QUESTION: When does a dry hole open in a molten solder film?

A hot-air-levelled Sn-Pb film, 0.02 mm thick, lies molten on a horizontal copper surface. The receding contact angle is 20°. Below what thickness does a wide dry hole grow? If the film is thicker than that, does gravity close the hole? I would like to see the answer come out of the smallest possible model, and to know what changes when the hole is small.

ANSWER

A wide dry hole grows if

h < h_r = 2a sin(θ_r/2), with a = √(γ/ρg).

Here h is the film thickness far from the hole, θ_r the receding angle, γ the surface tension, ρ the liquid density and g the gravitational acceleration. Gravity closes the hole if h > h_a = 2a sin(θ_a/2), where θ_a is the advancing angle. Between h_r and h_a the edge stays where it is.

For numbers I use a model solder with assumed γ = 0.45 N/m, assumed ρ = 8000 kg/m³ and assumed θ_a = 40°, at g = 9.81 m/s². Then

a = 2.39 mm, h_r = 0.832 mm, h_a = 1.64 mm.

Your film is below h_r, so a wide hole in it grows.

Premises

The surface is horizontal and uniform, the air jet is off, and γ is constant. The liquid moves slowly enough for its surface to be in equilibrium at each position of the contact line. Forces between the two faces of the film are left out. Contact angles are measured through the liquid. The line recedes (uncovers solid) if its angle is below θ_r, advances if its angle is above θ_a, and is pinned in between.

1. The smallest model: one coordinate

Replace the liquid by rectangular slabs. A film of thickness h fills a tray of length L. Open a straight dry strip of width w across it. The liquid is conserved, so the two remaining slabs have thickness

H = hL/(L − w).

The single coordinate is w. Let the end walls of the tray have a contact angle of 90°, so that they add no energy that depends on H. Per unit length of the strip, opening it takes four pieces of work:

• Lost top surface: −γw.
• Uncovered solid: +γw cos θ_r. This is the work against the line force at the receding angle, pinning included.
• Two new vertical faces: +2γH.
• Gravity: ρgH²(L − w)/2 − ρgh²L/2 = ρgh²Lw/[2(L − w)].

For a wide film, L → ∞ at fixed w, the sum becomes

U(w) = 2γh − Fw, with F = γ(1 − cos θ_r) − ρgh²/2.

The faces cost the same at every w, so they drop out of the force F that widens the strip. The strip widens if F > 0. With 1 − cos θ_r = 2 sin²(θ_r/2), this reads

h² < 4a² sin²(θ_r/2), that is, h < 2a sin(θ_r/2).

For closing, the line moves the other way and θ_a replaces θ_r. The closing force is ρgh²/2 − γ(1 − cos θ_a), which is positive if h > 2a sin(θ_a/2).

For your film the capillary term γ(1 − cos θ_r) is 0.0271 N/m and the gravity term ρgh²/2 is 1.57 × 10⁻⁵ N/m. The difference is positive, so the strip widens.

2. The general statement: let the edge take its true shape

A real edge is not a vertical wall. Let z be the height of the liquid surface, φ its slope angle, and s the arc length measured from the contact line into the film. At a straight edge φ falls from the contact angle α at z = 0 to zero at z = h. Balancing hydrostatic and capillary pressure gives

ρg(h − z) = −γ dφ/ds.

Multiply by dz = sin φ ds and integrate from the surface point at height z out to the flat film:

ρg(h − z)²/2 = γ(1 − cos φ), so h − z = 2a sin(φ/2).

At the contact line z = 0 and φ = α. Hence

h = 2a sin(α/2), for h ≤ 2a.

The film thickness fixes the contact angle of a pinned straight edge. Comparing α with θ_r and θ_a then decides the motion. For the model solder:

h = 0.02 mm: α = 0.479°, the hole grows
h = 0.5 mm: α = 12.0°, the hole grows
h = 1.2 mm: α = 29.0°, the edge is pinned
h = 2.0 mm: α = 49.4°, the hole closes

The condition α < θ_r is the same as h < 2a sin(θ_r/2). The slab model therefore gives the threshold of the full edge profile exactly, although its edge has the wrong shape. The reason is that shifting a straight edge sideways leaves its shape, and so its energy, unchanged.

3. Where the slab model and the true edge differ: a round hole

The rim of a round hole gets longer as the hole grows, so the edge energy no longer drops out. Let R be the radius of the contact line and r the distance from the centre. The surface now has a second curvature:

ρg(h − z) = −γ(dφ/ds + sin φ/r).

The same integration gives

ρgh²/2 = γ(1 − cos α) − γ ∫ (sin φ/r) dz, with z from 0 to h.

For R much larger than a, to first order in a/R, put r = R and use the straight profile in the integral. There dz has the magnitude a cos(φ/2) dφ, so

∫ sin φ dz = a ∫ sin φ cos(φ/2) dφ = (4a/3)[1 − cos³(α/2)], with φ from 0 to α.

Setting α = θ_r gives the thickness below which this hole grows:

h² = 4a² sin²(θ_r/2) − (8a³/3R)[1 − cos³(θ_r/2)].

The correction is negative: a smaller hole needs a thinner film to grow. It has a direct meaning as an edge energy per unit length,

τ = (4γa/3)[1 − cos³(θ_r/2)].

To see this, add up the excess energy of a straight edge at the threshold. With x the horizontal distance, the extra surface is γ∫(ds − dx) and the gravity part is ∫ρg(h − z)²/2 dx = γ∫(1 − cos φ)dx. Since dx = cos φ ds, the sum is γ∫sin²φ ds = γ∫sin φ dz, which is τ.

The slab has the edge energy γh instead. For a round hole its work is πR²[ρgh²/2 − γ(1 − cos θ_r)] + 2πRγh. Setting the derivative with respect to R to zero gives

h² + 2a²h/R = h_r².

At h = h_r the model solder has τ = 6.45 × 10⁻⁵ J/m, while the slab face costs 3.74 × 10⁻⁴ J/m, a factor of 5.80 more. For a hole with R = 30 mm the growth thresholds are:

straight edge: 0.832 mm
round hole, true edge to first order in a/R: 0.798 mm
round hole, slab edge: 0.662 mm

So the one-coordinate slab settles the wide-hole threshold, but it overstates the curvature correction here.

4. A small dry spot in your film

The first-order formula needs R much larger than a. For small contact angles there is a closed form for any R. Replace the sine and tangent of each surface angle by the angle itself, and let u = h − z. The pressure balance becomes

d²u/dr² + (1/r) du/dr = u/a².

The solution that vanishes far away and has u = h at r = R is

u = h K₀(r/a)/K₀(R/a),

where K₀ and K₁ are modified Bessel functions of the second kind. Since K₀′ = −K₁, the contact angle is α = (h/a) K₁(R/a)/K₀(R/a). The hole grows if α < θ_r, that is, if

h < aθ_r K₀(R/a)/K₁(R/a), with θ_r in radians.

For R → ∞ the Bessel ratio tends to 1 and the threshold to aθ_r, the small-angle form of 2a sin(θ_r/2). For large R/a the ratio is 1 − a/(2R) to first order, which agrees with the small-angle form of the correction in section 3. At R = 30 mm this formula gives 0.804 mm.

The threshold rises steadily with R. To show this, write q(x) = K₀(x)/K₁(x), which obeys

q′ = q² + q/x − 1.

Where q′ = 0, this gives q″ = −q/x² < 0, so q can have maxima but no minima. After a maximum q would have to fall for good. But q lies below 1 and tends to 1 at large x, so there is no maximum and q increases throughout.

Each thickness below aθ_r therefore has one critical radius. For your h = 0.02 mm the model solder gives

R_crit = 0.010 mm.

A round dry spot with a larger radius grows, and it keeps growing because its threshold thickness rises as R increases. A spot with a smaller radius does not grow: it stays pinned if α ≤ θ_a and closes if α > θ_a. This radius assumes that the liquid surface around the spot has already relaxed to its equilibrium shape.

How small can a dry spot be and still grow? The plot shows the growth threshold against the hole radius R for the model solder with θ_r = 20°, from the Bessel formula and from the slab model of section 3; a hole grows if its film lies below the threshold. The line for your 0.02 mm film meets the Bessel curve at R_crit, while the slab curve, which nearly joins the other for wide holes, falls far below it for small ones and would put the critical radius much too high.

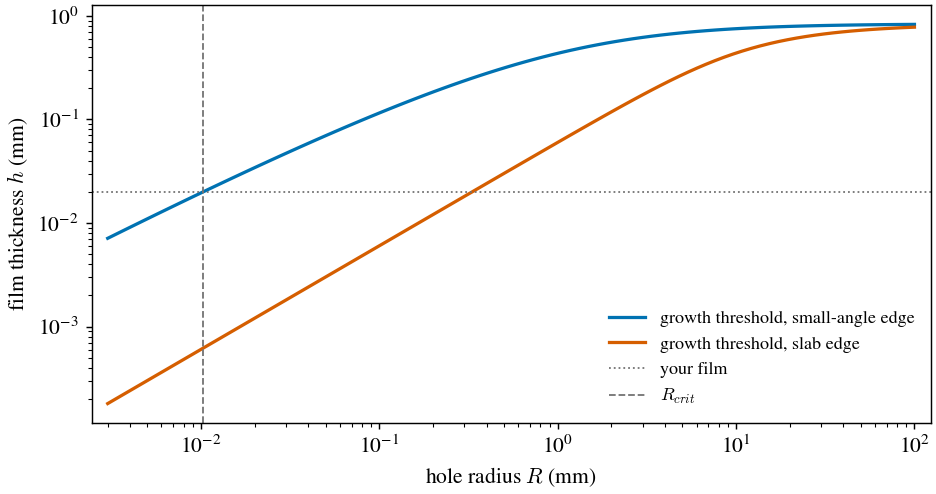

Summary

For a wide hole, compare the film with two thicknesses: growth below 2a sin(θ_r/2), closure above 2a sin(θ_a/2), a pinned edge between them. One coordinate is enough to derive both. For a small hole the shape of the edge enters, and the growth threshold is lower.